Why does self-consistent GW miss the self-energy of one level coupled to one boson, and at which order?

I am studying a single electronic level coupled linearly, with strength g, to a single boson mode. Its exact self-energy is said to be a continued fraction with numerators g², 2g², 3g², …, while self-consistent GW₀ is said to give the same fraction with every numerator equal to g². Where do the integers come from, and how can an infinite sum of diagrams lose them? Which diagram is the first one missed? And what does the loss do to the binding energy and the satellites of a Holstein polaron in the atomic limit at g/ω₀ = 1?

Answer

The integer n counts the ways of absorbing one boson when n are in flight. Self-consistent GW₀ keeps one of these ways: absorbing the boson that was emitted last. The eight problems below derive this for a core level and then carry it over to the Holstein model.

Conventions. Set ħ = 1, the temperature to zero and the chemical potential to zero. A spinless level of energy ε, with annihilation operator c, couples to a boson of frequency ωₚ > 0, with annihilation operator b:

H = ε c†c + ωₚ b†b + g cc†(b + b†), g > 0.

Since cc† = 1 − c†c, the coupling acts when the level holds a hole. Abbreviate

x = ω − ε, λ = g/ωₚ, a = λ².

Take ε < −g²/ωₚ. Problem 2 shows that the ground state is then the filled level with no bosons, of energy ε. The time-ordered Green's function G describes electron removal, and its poles lie just above the real axis, so x stands for x − i0. The bare propagator is G₀ = 1/x, and the Dyson equation G = 1/(x − Σ) defines the self-energy Σ. "Exact" means derived from H without approximation.

Problem 1. Find the exact self-energy as a continued fraction.

Solution. Removing the electron leaves the level empty, and there H reduces to

K = ωₚ b†b + g(b + b†).

Let |n⟩ be the state with n bosons. The removal does not change the boson state, so the Lehmann representation reads

G(x) = ⟨0|(x + K)⁻¹|0⟩. (1)

Because b|n⟩ = √n |n−1⟩, the matrix of K is tridiagonal. Its diagonal elements are nωₚ, and the element between |n−1⟩ and |n⟩ is g√n.

Consider more generally a matrix K with diagonal nωₚ and with elements βₙ between |n−1⟩ and |n⟩, and call it a ladder with couplings βₙ. Delete the rows and columns 0, …, n−1 of x + K, invert what remains, and call the upper-left element of that inverse Rₙ. In the remaining matrix the state |n⟩ couples to the higher states through the single element βₙ₊₁. Block inversion therefore gives

Rₙ = 1/(x + nωₚ − βₙ₊₁² Rₙ₊₁).

Now R₀ = G, and comparison with the Dyson equation gives Σ = β₁²R₁. Iterating,

Σ = β₁²/(x + ωₚ − β₂²/(x + 2ωₚ − β₃²/(x + 3ωₚ − …))). (2)

By Carleman's criterion this fraction converges for non-real x if the sum of the 1/βₙ diverges, which it does for βₙ = g√n and for βₙ = g. With βₙ² = ng² we obtain the exact self-energy:

Σ = g²/(x + ωₚ − 2g²/(x + 2ωₚ − 3g²/(x + 3ωₚ − …))). (3)

The integers are the squares of the boson matrix elements √n.

Problem 2. Find the poles and weights of the exact G, and its cumulant.

Solution. For any ladder, write the eigenvalues as eⱼωₚ, in increasing order with j = 0, 1, 2, …. Let Zⱼ be the squared overlap of the normalised eigenvector j with |0⟩. Then (1) becomes

G(x) = ∑ⱼ Zⱼ/(x + eⱼωₚ). (4)

Call j = 0 the main line, j ≥ 1 the satellites, and −e₀ωₚ the binding energy.

For the exact ladder introduce B = b + λ, which obeys [B, B†] = 1. Completing the square gives

K = ωₚ B†B − g²/ωₚ.

The lowest energy of the empty level is thus −g²/ωₚ. This lies above ε under our premise, which confirms the choice of ground state. Further, B|0⟩ = λ|0⟩, so |0⟩ is a coherent state of B and has a Poisson distribution of B quanta with mean a. Hence

eⱼ = j − a, Zⱼ = exp(−a) aʲ/j!. (5)

The binding energy is g²/ωₚ, and neighbouring lines are separated by ωₚ at every coupling.

With G(t) = ∫ dω/(2π) exp(−iωt) G(ω), a pole at ω = ε − eⱼωₚ contributes iZⱼ exp(−iεt + ieⱼωₚt) for t < 0. Summing the exponential series,

G(t) = iθ(−t) exp(−iεt + C(t)),

C(t) = a[exp(iωₚt) − iωₚt − 1],

where θ is the unit step. The cumulant C is proportional to g². The cumulant expansion of this model therefore ends with its first term, and that term contains the whole fraction (3).

Problem 3. Derive the self-consistent GW₀ self-energy and bring it to the form (2).

Solution. One bare boson line carries the interaction

W₀(ν) = g²[1/(ν − ωₚ + i0) − 1/(ν + ωₚ − i0)].

The approximation is defined by

Σ(x) = i ∫ dν/(2π) W₀(ν) G(x − ν),

where G solves the Dyson equation with this same Σ. We seek the solution in which the level stays filled, so that all poles of G lie above the real axis.

Two classes of diagrams drop out, both here and in the full perturbation series. The Hartree term is proportional to ⟨cc†⟩ = 0. A closed loop of two or more electron propagators has all its poles on one side of the real axis of the loop frequency, so it vanishes when the contour is closed on the other side. In particular the polarisation is zero, and updating W self-consistently would leave W = W₀.

Let f(ν) be analytic and bounded in the upper half-plane. Since W₀ falls off as 1/ν², we may close the contour there. It encloses the pole of W₀ at ν = −ωₚ + i0, whose residue is −g². The prefactor is i × 2πi/(2π) = −1, so

i ∫ dν/(2π) W₀(ν) f(ν) = g² f(−ωₚ). (6)

As a function of ν, G(x − ν) has its poles in the lower half-plane, so (6) applies and gives

Σ(x) = g² G(x + ωₚ) = g²/(x + ωₚ − Σ(x + ωₚ)). (7)

Substituting this equation into itself repeatedly yields the GW₀ self-energy:

Σ = g²/(x + ωₚ − g²/(x + 2ωₚ − g²/(x + 3ωₚ − …))). (8)

This is (2) with βₙ = g for all n. The terms x + nωₚ are those of (3), and every numerator ng² has become g².

The one-shot approximation G₀W₀ uses G₀ in place of G in the integral and gives Σ = g²/(x + ωₚ). It is the ladder with β₁ = g, cut off by β₂ = 0.

Problem 4. Find the first order at which (3) and (8) differ, and identify the missing diagram.

Solution. Write β₂² = kg², so that k = 2 is the exact case, k = 1 is GW₀ and k = 0 is G₀W₀. Expand (2) in g at fixed x, away from the points x = −nωₚ:

Σ = g²/(x + ωₚ) + kg⁴/[(x + ωₚ)²(x + 2ωₚ)] + O(g⁶).

All three agree at order g², and

Σ(exact) − Σ(GW₀) = g⁴/[(x + ωₚ)²(x + 2ωₚ)] + O(g⁶). (9)

At order g⁴ there are four vertices along the electron line, which can be paired in three ways. The pairing (1,2)(3,4) is reducible and is generated by the Dyson equation. The pairing (1,4)(2,3) is the rainbow diagram, and (1,3)(2,4) is the crossed diagram.

Let the line leaving vertex 1 carry the frequency ν and the other line ν′. Each line supplies a factor i ∫ dν/(2π) W₀(ν) in its own frequency. The three internal electron propagators are

rainbow: G₀(x − ν) G₀(x − ν − ν′) G₀(x − ν),

crossed: G₀(x − ν) G₀(x − ν − ν′) G₀(x − ν′).

Neither diagram contains a closed electron loop, so they have the same sign. Applying (6) twice sets ν = ν′ = −ωₚ, and the two products become identical:

rainbow = crossed = g⁴/[(x + ωₚ)²(x + 2ωₚ)].

The rainbow arises when the first-order Σ is inserted into the G of (7), so GW₀ contains it. The crossed diagram is a vertex correction, and it is the difference (9). At order g⁴, GW₀ therefore has one half of the exact self-energy.

Problem 5. Explain the numerator ng² at all orders by counting diagrams, and check the count at order g⁶.

Solution. By (6), each boson line gives a factor g² and adds ωₚ to the argument of every electron propagator that it spans. A propagator spanned by n lines becomes 1/(x + nωₚ); call n its height. The value of a diagram is then fixed by its sequence of heights, which rises or falls by one at each vertex. For a self-energy diagram the height stays above zero between the first and last vertices.

Fix such a sequence and read it from left to right. At a rise, a new line opens, and there is no choice to make. At a fall from n to n − 1, any one of the n open lines may end. The number of diagrams with this sequence is therefore the product of the starting heights of all its falls.

Iterating (7) generates the diagrams in which no two lines cross. To avoid a crossing, each fall must end the line opened most recently. GW₀ thus has one diagram for each sequence.

The expansion of (1) in the couplings βₙ runs over the same sequences of heights. Each fall from n is matched by a rise to n, and the pair contributes βₙ². A choice among n lines thus corresponds to βₙ² = ng², and a single choice to βₙ² = g². This reproduces (3) and (8).

At order g⁶ there are two sequences. The heights 1, 2, 1, 2, 1 have 2 × 2 × 1 = 4 diagrams, and the heights 1, 2, 3, 2, 1 have 3 × 2 × 1 = 6. Their sum is

4g⁶/[(x + ωₚ)³(x + 2ωₚ)²] + 6g⁶/[(x + ωₚ)²(x + 2ωₚ)²(x + 3ωₚ)].

Expanding (2) directly gives the same two denominators with numerators β₁²β₂⁴ and β₁²β₂²β₃². These are 4g⁶ and 6g⁶ for the exact ladder, and g⁶ and g⁶ for GW₀. At this order GW₀ keeps 2 of the 10 diagrams.

Problem 6. Solve the GW₀ equation in closed form, and find its poles and weights.

Solution. Put y = x/ωₚ. Equation (7) and the Dyson equation combine to

gG(x) = 1/(y/λ − gG(x + ωₚ)).

Let J[y] denote the Bessel function of the first kind of order y and fixed argument 2λ. Its recurrence relation is

J[y − 1] + J[y + 1] = (y/λ) J[y].

Dividing by J[y] and rearranging,

J[y]/J[y − 1] = 1/(y/λ − J[y + 1]/J[y]).

This is the equation for gG, since raising x by ωₚ raises y by one. As the order increases, J is the minimal solution of the recurrence. By Pincherle's theorem its ratio is therefore the value of the continued fraction, and

G(x) = J[y]/(g J[y − 1]) in GW₀. (10)

According to (4) the poles lie at y = −eⱼ, so the eⱼ are the roots of

J[−1 − e] = 0. (11)

For the weights we need the eigenvectors. The eigenvalue equation of the GW₀ ladder is

(n − e)uₙ + λ(uₙ₋₁ + uₙ₊₁) = 0, with u₋₁ = 0.

By the Bessel recurrence it is solved by the square-summable sequence uₙ = (−1)ⁿ J[n − e], and the boundary condition is (11) again. Normalising this vector gives

Zⱼ = J[−eⱼ]² / ∑ₙ J[n − eⱼ]², n = 0, 1, 2, …. (12)

Problem 7. Determine how the lost integers affect (a) the spectral moments, (b) the lines at weak coupling and (c) the binding energy at any coupling.

Solution. (a) Define the moments Mₘ = ∑ⱼ Zⱼ(eⱼωₚ)ᵐ = ⟨0|Kᵐ|0⟩. Each is a sum over walks of m steps from 0 back to 0. A step between n − 1 and n contributes βₙ, and a step that stays at n contributes nωₚ. This gives

M₀ = 1, M₁ = 0, M₂ = g², M₃ = g²ωₚ.

For m = 4 three walks contribute. The walk 0, 1, 1, 1, 0 gives g²ωₚ², the walk 0, 1, 0, 1, 0 gives g⁴, and the walk 0, 1, 2, 1, 0 gives kg⁴. Hence

M₄ = g²ωₚ² + (1 + k)g⁴. (13)

Both approximations have the correct total weight, centre, variance and third moment. The fourth moment of GW₀ is too small by g⁴.

(b) With x = −eωₚ, the pole condition x = Σ(x) reads

e = −a/(1 − e − ka/(2 − e − …)).

For the main line, e = −a + O(a²), so the outer denominator is 1 + a − ka/2 + O(a²). Therefore

e₀ = −a + (1 − k/2)a² + O(a³).

For k = 2 the a² term cancels, as (5) requires. In GW₀ the term a²/2 survives and reduces the binding energy.

For the first satellite use second-order perturbation theory on the ladder. The state |1⟩ is pushed up by g²/ωₚ through its coupling to |0⟩, and down by kg²/ωₚ through its coupling to |2⟩. Thus e₁ = 1 + (1 − k)a + O(a²), and

e₁ − e₀ = 1 + (2 − k)a + O(a²).

The GW₀ spacing is too large by g²/ωₚ at leading order. An error that starts at order g⁴ in Σ at fixed x thus displaces the satellite at order g². The reason is that x + ωₚ vanishes with g at this satellite, so the term containing β₂² enters the first denominator of (2) at leading order.

(c) Change the sign of every odd basis state. For a normalised real vector u, the expectation value of a ladder is then

∑ₙ nωₚuₙ² − 2 ∑ₙ βₙuₙ₋₁uₙ,

with the second sum starting at n = 1. If all βₙ are positive, the lowest eigenvector has positive components by the Perron–Frobenius theorem. Raising any βₙ lowers the expectation value in that vector, and so lowers e₀ by the variational principle.

Since g√n > g for n ≥ 2, GW₀ has e₀ > −a and underbinds at every g > 0. Its poles ω = ε − eⱼωₚ then all lie below the chemical potential, which confirms the filled level assumed in Problem 3.

For βₙ = g, the inequality 2uₙ₋₁uₙ ≤ uₙ₋₁² + uₙ² shows that the expectation value is at least −2g. The GW₀ binding energy is therefore at most 2g. Its ratio to the exact value g²/ωₚ is at most 2/λ, which tends to zero at strong coupling.

Problem 8. Apply these results to one electron in the Holstein model in the atomic limit, at g/ω₀ = 1. Compare the lines of the exact solution, GW₀ and G₀W₀, and find how the binding energy recovers when the integers are restored one at a time.

Solution. In the atomic limit the hopping is zero and the sites decouple. With a phonon of frequency ω₀, each site has

H = ε c†c + ω₀ b†b + g c†c(b + b†).

Take ε > g²/ω₀, so that the ground state is the empty site with no phonons. Now G describes the addition of one electron, and x stands for x + i0. On the occupied site H equals ε + K, with ω₀ in place of ωₚ, so

G(x) = ⟨0|(x − K)⁻¹|0⟩.

The Hartree term vanishes because ⟨c†c⟩ = 0, and closed loops vanish as before. The contour in the GW₀ integral now closes in the lower half-plane, around ν = ω₀ − i0, and gives Σ(x) = g²G(x − ω₀). The two self-energies are

exact: Σ = g²/(x − ω₀ − 2g²/(x − 2ω₀ − 3g²/(x − 3ω₀ − …))),

GW₀: Σ = g²/(x − ω₀ − g²/(x − 2ω₀ − g²/(x − 3ω₀ − …))).

In each case G(x) is the core-level function −G(−x). The spectrum is mirrored: the lines lie at x = eⱼω₀, with the same eⱼ and Zⱼ as before and with λ = g/ω₀.

At λ = 1, equation (5) gives eⱼ = j − 1 and Zⱼ = exp(−1)/j!. The main line can be checked directly in the fraction. In units of ω₀ and at x = −1, its successive denominators obey

Dₙ = −1 − n − (n + 1)/Dₙ₊₁.

This is solved by Dₙ = −n, which gives Σ = 1/D₁ = −1 = x, the pole condition.

For GW₀ we solve (11) with Bessel argument 2 and insert the roots into (12). The four lowest lines are:

j | exact eⱼ | exact Zⱼ | GW₀ eⱼ | GW₀ Zⱼ
0 | −1 | 0.368 | -0.746 | 0.604
1 | 0 | 0.368 | 0.789 | 0.293
2 | 1 | 0.184 | 1.961 | 0.089
3 | 2 | 0.061 | 2.996 | 0.013

For G₀W₀ the pole condition is e(e − 1) = λ². The eigenvector of the two-state ladder is proportional to (λ, e), so Z = λ²/(λ² + e²). At λ = 1 there are two lines, at e = (1 ∓ √5)/2. The main line lies at -0.618 with weight 0.724, and the single satellite at 1.618 with weight 0.276. By (13), the fourth moments of the exact, GW₀ and G₀W₀ spectra are 4ω₀⁴, 3ω₀⁴ and 2ω₀⁴.

Self-consistency thus raises the polaron binding energy from 0.618 ω₀ to 0.746 ω₀, which is still 25 percent short of the exact ω₀. It lowers the weight of the main line, but leaves it 1.64 times the exact weight. The first GW₀ satellite lies 1.54 ω₀ above the main line instead of ω₀, and it carries 0.48 times the weight of that line, whereas the two exact weights are equal.

Finally, restore the numerators ng² up to n = N and hold all later ones at Ng², so that βₙ² = min(n, N) g². The case N = 1 is GW₀. The case N = 2 is the first to include the crossed diagram, and by Problem 4 it has the exact Σ through order g⁴. By Problem 7(c), each increase of N raises the binding energy, which stays below the exact value. The lowest eigenvalues of these ladders give:

N = 1: binding energy 0.746 ω₀
N = 2: binding energy 0.928 ω₀
N = 3: binding energy 0.982 ω₀
N = 4: binding energy 0.996 ω₀

At g/ω₀ = 1, raising the numerators from the second onward from g² to 2g² recovers 71 percent of the binding energy that self-consistent GW₀ misses.

The coupling g/ω₀ is varied in the figure, which shows the binding energy as a fraction of the exact g²/ω₀ for G₀W₀ and for the ladders βₙ² = min(n, N) g² with N = 1 (GW₀) to 4. All the curves start from 1 at weak coupling and fall as g grows, with GW₀ down to 0.746 at g/ω₀ = 1. Each restored integer keeps the binding energy close to the exact value up to a stronger coupling.

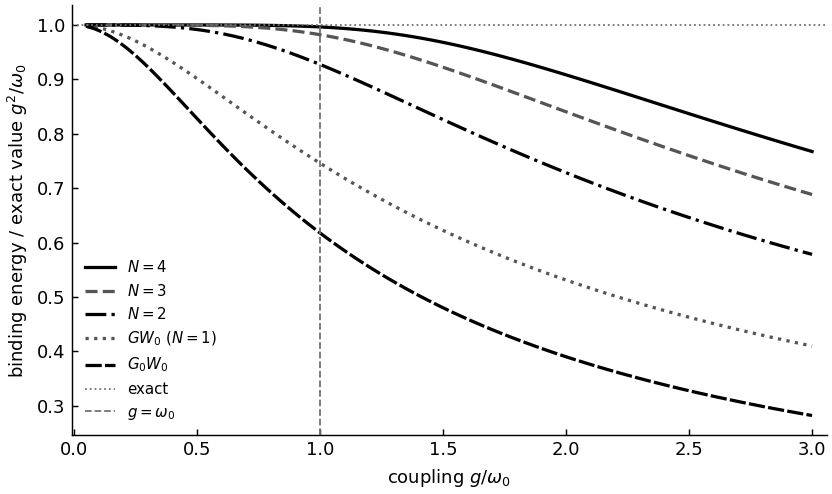

